Dear colleague,

A plane wave that runs along an axis of a Yee grid at a fixed frequency acquires a slightly wrong wavenumber, and the resulting phase error grows in proportion to the path. The six problems below derive that error, show how to remove it for one frequency and one direction, and put numbers to it for a model of a silica cladding.

Conventions. The medium is uniform, isotropic, lossless and nonmagnetic, with a real index n that does not depend on frequency. The grid has cubic cells of edge Δx and time step Δt. Waves vary as exp[i(κx − ωt)] with ω > 0, so a positive phase error means too much phase gained along +x. The wavenumber in the continuous medium is k = nω/c; the one on the grid is κ. I use

S = cΔt/(nΔx), u = kΔx/2, K = κΔx/2, W = ωΔt/2.

Since ωΔt = (kc/n)Δt = S kΔx, these obey W = Su. Note that S contains the speed of light in the medium, c/n, and not the speed in vacuum.

PROBLEM 1. From Maxwell's equations to two update rules

Let the wave travel along x with field components E_z and H_y that depend on x and t alone. Write the Yee updates in a form in which S is the sole parameter.

Solution. The two curl equations that remain are

μ0 ∂H_y/∂t = ∂E_z/∂x,
ε0 n² ∂E_z/∂t = ∂H_y/∂x.

On the three-dimensional grid all differences along y and z vanish, because the fields do not vary in those directions. What is left is a one-dimensional scheme. E_z sits at positions jΔx and times mΔt; H_y sits half a cell and half a step away from it. Each derivative becomes a centred difference.

Now scale the magnetic field with the wave impedance Z = μ0c/n and set h = Z H_y. The first equation, multiplied by ZΔt/μ0, has the factor ZΔt/(μ0Δx) = cΔt/(nΔx) = S on its right side. In the second equation the factor is Δt/(ε0n²ZΔx). With ε0μ0 = 1/c² this is again cΔt/(nΔx) = S. Hence

h(j+½, m+½) − h(j+½, m−½) = S [E(j+1, m) − E(j, m)],
E(j, m+1) − E(j, m) = S [h(j+½, m+½) − h(j−½, m+½)].

The index, the cell and the time step enter these rules through the one number S.

PROBLEM 2. The wave that the grid supports

Insert E = E0 exp[i(κx − ωt)] and h = h0 exp[i(κx − ωt)] into the updates. Find the relation between κ and ω, and the ratio h0/E0 for the forward wave.

Solution. A centred difference over one cell multiplies the wave by

exp(iK) − exp(−iK) = 2i sin K.

A centred difference over one time step multiplies it by

exp(−iW) − exp(iW) = −2i sin W.

After division by 2i the two updates read

−h0 sin W = S E0 sin K,
−E0 sin W = S h0 sin K.

Elimination of h0 gives

sin²W = S² sin²K.

Wavenumbers that differ by 2π/Δx describe the same set of grid values, so it is enough to take −π < κΔx ≤ π. In that interval the two signs of K belong to the two directions of travel. For the forward wave K is positive, and

sin K = sin(W)/S = sin(Su)/S.     (A)

With this choice the first update gives h0 = −E0, or H_y = −E_z/Z. The minus sign is that of a wave carrying energy toward +x, since the vector product of the z and y directions points along −x. The ratio of the field amplitudes is thus the one of the continuous medium: for this wave the grid changes the wavenumber and leaves the impedance alone.

PROBLEM 3. Which way the error goes

Take 0 < S ≤ 1, 0 < u < π/2 and sin(Su) < S, so that (A) has a real solution with 0 < K < π/2. Show that κ = k for S = 1, and that κ > k for S < 1.

Solution. For S = 1, equation (A) reads sin K = sin u. Both angles lie between 0 and π/2, where the sine is increasing, so K = u and κ = k. The errors from space and time then cancel completely.

For S < 1 look at the function f(y) = sin(y)/y. Its derivative is (y cos y − sin y)/y². The numerator is zero at y = 0 and has the derivative −y sin y, which is negative for 0 < y < π. So f decreases on that interval. Since Su < u,

sin(Su)/(Su) > sin(u)/u.

Multiply by u to get sin(Su)/S > sin u. The left side is sin K by (A), so sin K > sin u and therefore K > u.

The grid wavenumber is too large. The grid wavelength 2π/κ is too short, and the phase velocity ω/κ lies below c/n. In your language, a simulated delay line reads as optically too long.

PROBLEM 4. The size of the error

Let kΔx tend to zero at fixed S. Find κ/k to leading order, and one order further so that the leading term can be judged.

Solution. Solve (A) for the angle:

K = arcsin X, with X = sin(Su)/S.

The two series needed are

X = u − S²u³/6 + S⁴u⁵/120 − …,
arcsin X = X + X³/6 + 3X⁵/40 + ….

To fifth order in u the powers of X are X³ = u³ − S²u⁵/2 and X⁵ = u⁵. Collect the terms.

Order u: the coefficient is 1.

Order u³: −S²/6 + 1/6 = (1 − S²)/6.

Order u⁵: S⁴/120 − S²/12 + 3/40 = (S⁴ − 10S² + 9)/120 = (1 − S²)(9 − S²)/120.

Divide by u and use K/u = κ/k:

κ/k = 1 + (1 − S²)(u²/6) [1 + (9 − S²)u²/20 + …].

With u = kΔx/2 the leading result is

κ ≈ k [1 + (kΔx)²(1 − S²)/24].     (B)

The bracket in the line above (B) gives the first relative correction to the error itself, (9 − S²)(kΔx)²/80.

Because S kΔx = ωΔt, the relative error in (B) can also be written as

(κ − k)/k ≈ [(kΔx)² − (ωΔt)²]/24.

The spatial differences raise κ, and the time differences lower it. If you reduce Δt and keep Δx, you remove part of the compensation, and the relative error in (B) grows toward (kΔx)²/24. If you reduce both in proportion, S stays fixed and the relative error falls as Δx².

PROBLEM 5. From wavenumber to phase, and back to a remedy

(a) Find the phase error after a length L that spans a whole number of cells. (b) Find the cell size that keeps this error at a chosen small value δ for fixed S < 1. (c) Keep Δx and Δt, and find the index n′ to enter in the simulation so that the grid wave has the wavenumber k of the true index n.

Solution. (a) The grid wave gains the phase κL, and the wave in the continuous medium gains kL. The difference is

Δφ = (κ − k)L ≈ kL (kΔx)²(1 − S²)/24.     (C)

The factor in front of L does not depend on position, so the error is proportional to L. For two arms of lengths L1 and L2 in the same medium, both along grid axes, the error of the phase difference is (κ − k)(L1 − L2). Equal arms cancel it.

(b) Set Δφ = δ in (C) and solve for the cell:

Δx = (1/k) √{24δ/[kL(1 − S²)]}.

For a fixed tolerance the cell must shrink as 1/√L. For a fixed volume and a fixed simulated time, the number of cells grows as Δx⁻³ and the number of steps as Δx⁻¹. The number of cell updates therefore grows as Δx⁻⁴.

(c) Let r = cΔt/Δx be the ratio formed with the vacuum speed, so that S = r/n. With the index n′ in the updates, S becomes r/n′ and (A) reads

sin(κΔx/2) = (n′/r) sin(ωΔt/2).

The right side is linear in n′. Demand κ = k = nω/c and use ωΔt = rωΔx/c:

n′ = r sin[nωΔx/(2c)] / sin[rωΔx/(2c)].     (D)

To leading order the two sines give

n′ ≈ n [1 − (kΔx)²(1 − S²)/24],

with S formed from the true index n. This is the correction of (B) with the opposite sign. Equation (D) itself contains no expansion in Δx. It removes the phase error at the chosen frequency for travel along a grid axis.

There is a price. By Problem 2 the field ratio on the grid is that of the index in the updates, so its magnitude is now μ0c/n′ instead of μ0c/n. The phase is repaired, and the impedance is off by the relative amount n/n′ − 1.

PROBLEM 6. The cladding at 1550 nm

A uniform model of a silica cladding has the assumed index n = 1.45. The vacuum wavelength is 1550 nm, the cells are 50 nm wide, and the time step is set by an assumed ratio r = cΔt/Δx = 0.5. The path is L = 100 μm along a grid axis. Find the relative error of the wavenumber, the phase error over L, the path at which this error reaches π, the cell size for a phase error of 0.1 rad, and the compensating index.

Solution. First the two parameters of the theory:

kΔx = 2πnΔx/λ = 0.294,
S = r/n = 0.345.

This S lies below 1/√3, so the Courant condition for a cubic grid in a uniform medium is met. There are 21.4 cells per wavelength in the medium.

Relative error. Equation (B) gives

(κ − k)/k ≈ 0.00317.

Equation (A), solved without expansion, gives 0.00320. The leading term thus misses 0.96 percent of the error it is meant to describe. If you extract an index from the simulated phase through cκ/ω, you read a value that is too high by 0.00460 according to (B).

Phase error. The phase along the path is kL = 588 rad. Equation (C) turns the small relative error into

Δφ ≈ 1.86 rad,

and the unexpanded relation gives 1.88 rad. A small relative error has become a phase error of more than one radian because it multiplies a long optical path.

Path for an error of π. From (C),

Lπ = π/(κ − k) ≈ 169 μm.

Consider an interferometer with output proportional to cos²(φ/2), where φ is the phase difference of two arms in this medium. If the arms differ by Lπ, the simulation exchanges the maxima and minima of the output.

Finer cells. For an error of 0.1 rad over the same L at the same S, part (b) of Problem 5 gives

Δx = 11.6 nm.

At fixed volume and simulated time, the number of cell updates rises by the factor (50 nm/Δx)⁴ = 347.

The plot below shows the phase error from the unexpanded relation (A) against the cell size for three path lengths, with n = 1.45, a vacuum wavelength of 1550 nm and S = 0.345 held fixed. Where a curve crosses the horizontal line, the error equals the tolerance of 0.1 rad; the longer the path, the smaller the cell at this crossing.

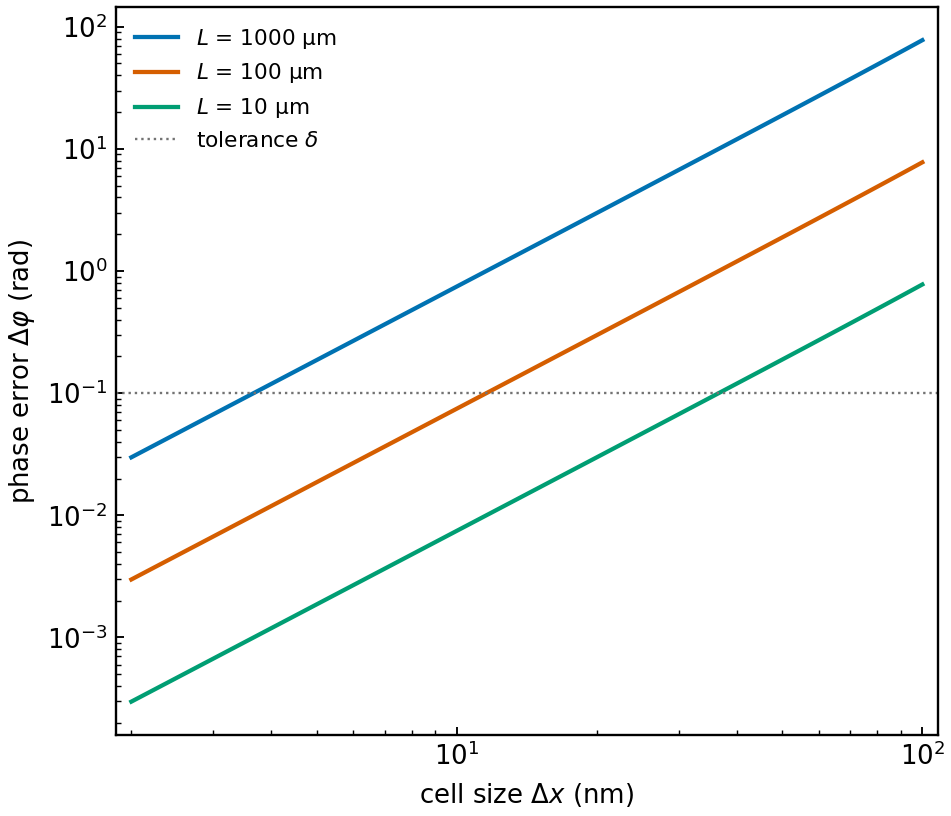

Compensating index. With the original cells and time step, equation (D) gives

n′ = 1.44541.

Entering n′ in place of 1.45 restores the wavenumber k at this wavelength and along this axis, with the same number of cell updates as before. The impedance is then too high by 0.318 percent.

These numbers belong to the model with its assumed index and time step. For your own run, replace n, r, λ and Δx, compute kΔx and S, and equation (C) gives the leading phase error for the length you care about.